# How do I compute the ion drag on a 5 µm polymer sphere in an argon discharge?

A polymer sphere of diameter $2a$ = 5 µm is at rest in the bulk of a capacitive argon discharge. The ions are Ar⁺, of mass $m_i$ = 39.95 amu, and gravity is $g$ = 9.81 m/s². The remaining data are assumed parameters of a model plasma and a model grain:

| Quantity | Assumed value |
|---|---|
| Ion and electron density, $n_i=n_e$ | 10¹⁵ m⁻³ |
| Temperature of the Maxwellian electrons, $k_BT_e$ | 3 eV |
| Ion speed, $v$ | 1500 m/s |
| Ion drift speed, $u$ | 1000 m/s |
| Screening cutoff, $\lambda$ | 200 µm |
| Mass density of the grain, $\rho$ | 1500 kg/m³ |

I would like to derive and evaluate:

(a) the potential and charge of the grain;

(b) the momentum-transfer cross sections for collected and for scattered ions;

(c) the drag, its ratio to the weight, and the electric field that would balance it.

Also, why does the drag contain both $v$ and $u$, and how much does it depend on the cutoff and on the meaning of "ion speed"?

---

## Answer

The drag is the ion flux times the momentum each ion delivers, summed over impact parameters and directions. I use SI units with $e>0$, and the numbers are those of the model defined by these premises:

1. The grain is heavy enough to stay at rest during an encounter. Its surface has a uniform potential $\phi<0$ relative to the distant plasma, and its charge is $Q=4\pi\varepsilon_0a\phi$.
2. Far from the grain, all ions have the same speed $v$ **in the grain's frame**. Their directions are distributed so that the mean velocity is $\mathbf u$, which requires $u\le v$.
3. Orbits are collisionless. An ion with impact parameter $b\le\lambda$ moves in the bare Coulomb field, and one with $b>\lambda$ is undeflected. The cutoff exceeds the largest impact parameter that leads to collection.
4. An ion or electron that reaches the surface gives up its charge there. The grain emits no electrons, and neutralised atoms leave isotropically, carrying no net momentum.

### Which ions hit the grain?

Write the ion's potential energy as $-m_iv^2b_0/r$, which defines the length

$$b_0=\frac{e|Q|}{4\pi\varepsilon_0m_iv^2}=a\,\frac{e|\phi|}{m_iv^2}.\tag{1}$$

At closest approach the radial velocity vanishes. Conservation of energy and of the angular momentum $m_ivb$ then gives

$$\frac12m_iv^2=\frac{m_iv^2b^2}{2r_{\min}^2}-\frac{m_iv^2b_0}{r_{\min}},\qquad\text{so}\qquad b^2=r_{\min}^2+2b_0r_{\min}.$$

Since $r_{\min}$ grows with $b$, the ion is collected when $b\le b_c$, where $b_c$ corresponds to $r_{\min}=a$:

$$b_c^2=a^2+2ab_0=a^2\left(1+\frac{2e|\phi|}{m_iv^2}\right).\tag{2}$$

### (a) Potential and charge

Ions arrive at the rate $n_iv\,\pi b_c^2$, whatever their directions. For a repelled electron of speed $w$, the same conservation laws give the cross section $\pi a^2[1-2e|\phi|/(m_ew^2)]$ when the bracket is positive, and zero otherwise. Integrating its product with $w$ over the Maxwellian gives the electron arrival rate

$$n_e\,\pi a^2\,\bar v_e\exp(-z),\qquad z=\frac{e|\phi|}{k_BT_e},\qquad \bar v_e=\sqrt{\frac{8k_BT_e}{\pi m_e}}.$$

In the steady state the two rates are equal. With $n_e=n_i$,

$$\frac{\bar v_e}{v}\exp(-z)=1+\frac{2k_BT_e}{m_iv^2}\,z.\tag{3}$$

The data give $\bar v_e$ = 1.16 × 10⁶ m/s and $m_iv^2$ = 0.932 eV, so $\bar v_e/v$ = 773 and $2k_BT_e/(m_iv^2)$ = 6.44. The left side of (3) starts above the right side and falls to zero while the right side rises, so there is one root. Solving numerically gives $z$ = 3.49, and therefore

- $\phi=-zk_BT_e/e$ = **−10.5 V**,
- $Q=4\pi\varepsilon_0a\phi$ = **−2.91 × 10⁻¹⁵ C**, or 1.82 × 10⁴ electron charges.

### (b) The two cross sections

Equations (1) and (2) now give

- $b_0$ = (2.5 µm)(10.5 eV)/(0.932 eV) = 28.1 µm,
- $b_c=\sqrt{a^2+2ab_0}$ = 12.1 µm.

Thus $b_c<\lambda$, as premise 3 requires.

**Collection.** The total momentum of ion and grain is conserved, so the momentum an ion gains while falling inward is offset by its pull on the grain. A collected ion therefore delivers its initial momentum, of magnitude $m_iv$, and the cross section is

$$\sigma_c=\pi b_c^2.\tag{4}$$

**Scattering.** For an ion that misses, let $y=1/r$ and measure the polar angle $\theta$ from the direction it comes from. Binet's orbit equation, with its initial conditions, is

$$\frac{d^2y}{d\theta^2}+y=\frac{b_0}{b^2},\qquad y(0)=0,\qquad y'(0)=\frac1b.$$

Its solution is

$$y=\frac{\sin\theta}{b}+\frac{b_0}{b^2}(1-\cos\theta).$$

The ion escapes when $y$ returns to zero, at $\theta=\pi+\chi$, where $\chi$ is the deflection angle. This gives

$$\tan\frac\chi2=\frac{b_0}{b},\qquad 1-\cos\chi=\frac{2b_0^2}{b^2+b_0^2}.$$

So $b_0$ is the impact parameter for a right-angle deflection. The grain receives the momentum $m_iv(1-\cos\chi)$ along the incident direction, and the transverse parts cancel around each ring of radius $b$. Starting the integral at $b_c$ avoids counting the collected ions twice:

$$\sigma_s=\int_{b_c}^{\lambda}(1-\cos\chi)\,2\pi b\,db=4\pi b_0^2L,\qquad L=\frac12\ln\frac{\lambda^2+b_0^2}{b_c^2+b_0^2}.\tag{5}$$

With the lengths above, $L$ = 1.89, and

- $\sigma_c$ = π(12.1 µm)² = **4.61 × 10⁻¹⁰ m²**,
- $\sigma_s$ = 4π(28.1 µm)² × 1.89 = **1.87 × 10⁻⁸ m²**.

### (c) The force

Let $f(\hat{\mathbf s})\,d\Omega$ be the fraction of ions moving along the unit vector $\hat{\mathbf s}$, and put $\sigma=\sigma_c+\sigma_s$. This group has flux $n_ivf\,d\Omega$ and momentum $m_iv\hat{\mathbf s}$ per ion. The grain is spherical and the speed is common to all groups, so $\sigma$ comes out of the sum over directions:

$$\mathbf F=n_im_iv\,\sigma\int v\,\hat{\mathbf s}\,f(\hat{\mathbf s})\,d\Omega.$$

The remaining integral is the mean velocity $\mathbf u$. Hence

$$\boxed{\mathbf F=n_im_iv\,\mathbf u\left[\pi b_c^2+4\pi b_0^2L\right]}\tag{6}$$

This is why both speeds appear: $v$ sets the encounter rate and the orbits, while $m_i\mathbf u$ is the mean momentum per ion. An isotropic distribution gives no force, and a parallel beam gives $n_im_iv^2\sigma$.

The prefactor is

$n_im_ivu$ = (10¹⁵ m⁻³)(6.63 × 10⁻²⁶ kg)(1500 m/s)(1000 m/s) = 9.95 × 10⁻⁵ N/m².

Multiplying by the cross sections gives:

| Contribution | Force (N) | Share (%) |
|---|---|---|
| Collection | 4.59 × 10⁻¹⁴ | 2.4 |
| Coulomb scattering | 1.87 × 10⁻¹² | 97.6 |
| **Total, along** $\mathbf u$ | **1.91 × 10⁻¹²** | |

Scattering supplies most of the drag in this model. The weight is $\tfrac43\pi a^3\rho g$ = 9.63 × 10⁻¹³ N, so the drag is **1.98 times the weight**.

Would scattering still dominate, and the drag still exceed the weight, if the ions were faster? The plot shows (6) and its two parts against $v$, with the charge found anew from (3) at each speed and with $u$ = 1000 m/s, $\lambda$ = 200 µm and the other data held fixed. Faster ions are deflected less, so the scattering force falls steeply and the drag drops below the weight not far above the assumed 1500 m/s, while collection takes over only at several times that speed.

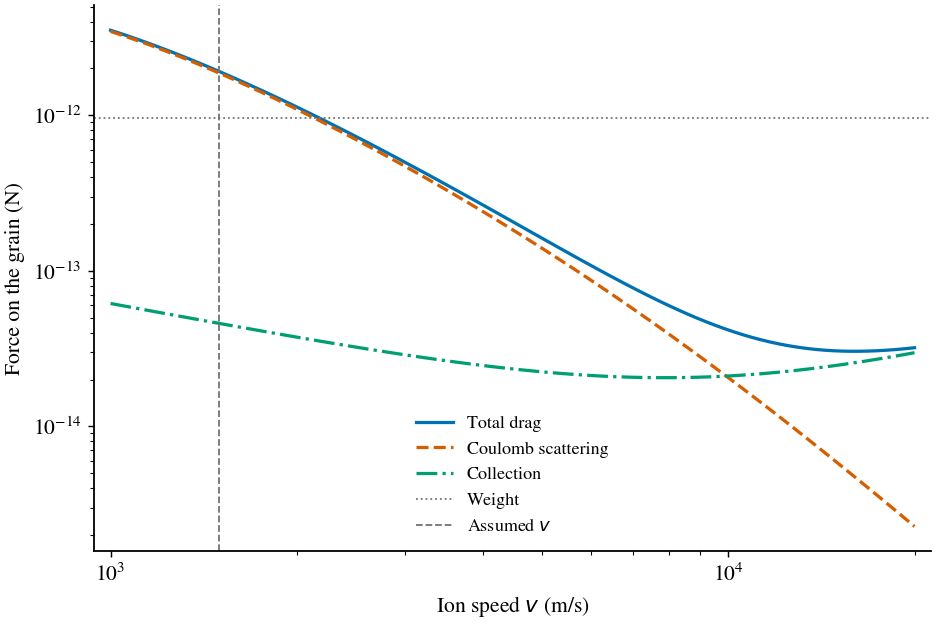

Because $Q<0$, an electric field along $\mathbf u$ pushes the grain against the drift. It cancels the drag when

$E=F/|Q|$ = (1.91 × 10⁻¹² N)/(2.91 × 10⁻¹⁵ C) = **656 V/m**.

### Dependence on the cutoff and on the meaning of the speed

The cutoff enters (6) through $L$ and does not appear in the charge balance (3). Doubling it to 400 µm raises $L$ to 2.57 and the drag to 2.59 × 10⁻¹² N, an increase of 35 %.

To see what premise 2 does, replace it by ions with velocities $v\hat{\mathbf s}+\mathbf u$, where $\hat{\mathbf s}$ is isotropic and $u\ll v$. These ions have a common speed in their own drifting frame. In the grain's frame their speed is $v+\hat{\mathbf s}\cdot\mathbf u$ to first order in $u$. The correction averages to zero in the ion current, so $Q$ is unchanged at this order.

Define $G(v)=v\sigma(v)$ at fixed $Q$. Using $\langle\hat{\mathbf s}\rangle=0$ and $\langle\hat{\mathbf s}(\hat{\mathbf s}\cdot\mathbf u)\rangle=\mathbf u/3$, the force to first order is

$$\mathbf F=n_im_i\left\langle G(v+\hat{\mathbf s}\cdot\mathbf u)\,(v\hat{\mathbf s}+\mathbf u)\right\rangle=n_im_i\left(G+\frac v3\frac{dG}{dv}\right)\mathbf u=K\,n_im_iv\sigma\,\mathbf u.$$

Since $b_0\propto v^{-2}$ and, by (2), $b_c^2+b_0^2=(a+b_0)^2$,

$$K=\frac43-\frac{2b_0}{3\sigma}\frac{\partial\sigma}{\partial b_0},\qquad \frac{\partial\sigma}{\partial b_0}=2\pi a+8\pi b_0L+4\pi b_0^2\left[\frac{b_0}{\lambda^2+b_0^2}-\frac{1}{a+b_0}\right].$$

For the present $v$, $a$ and $\lambda$, this gives $K$ = 0.327. A slowly drifting shell of velocities thus exerts that fraction of the force (6) at the same drift, so the $v$ in (6) must be a speed that the ions share in the grain's frame.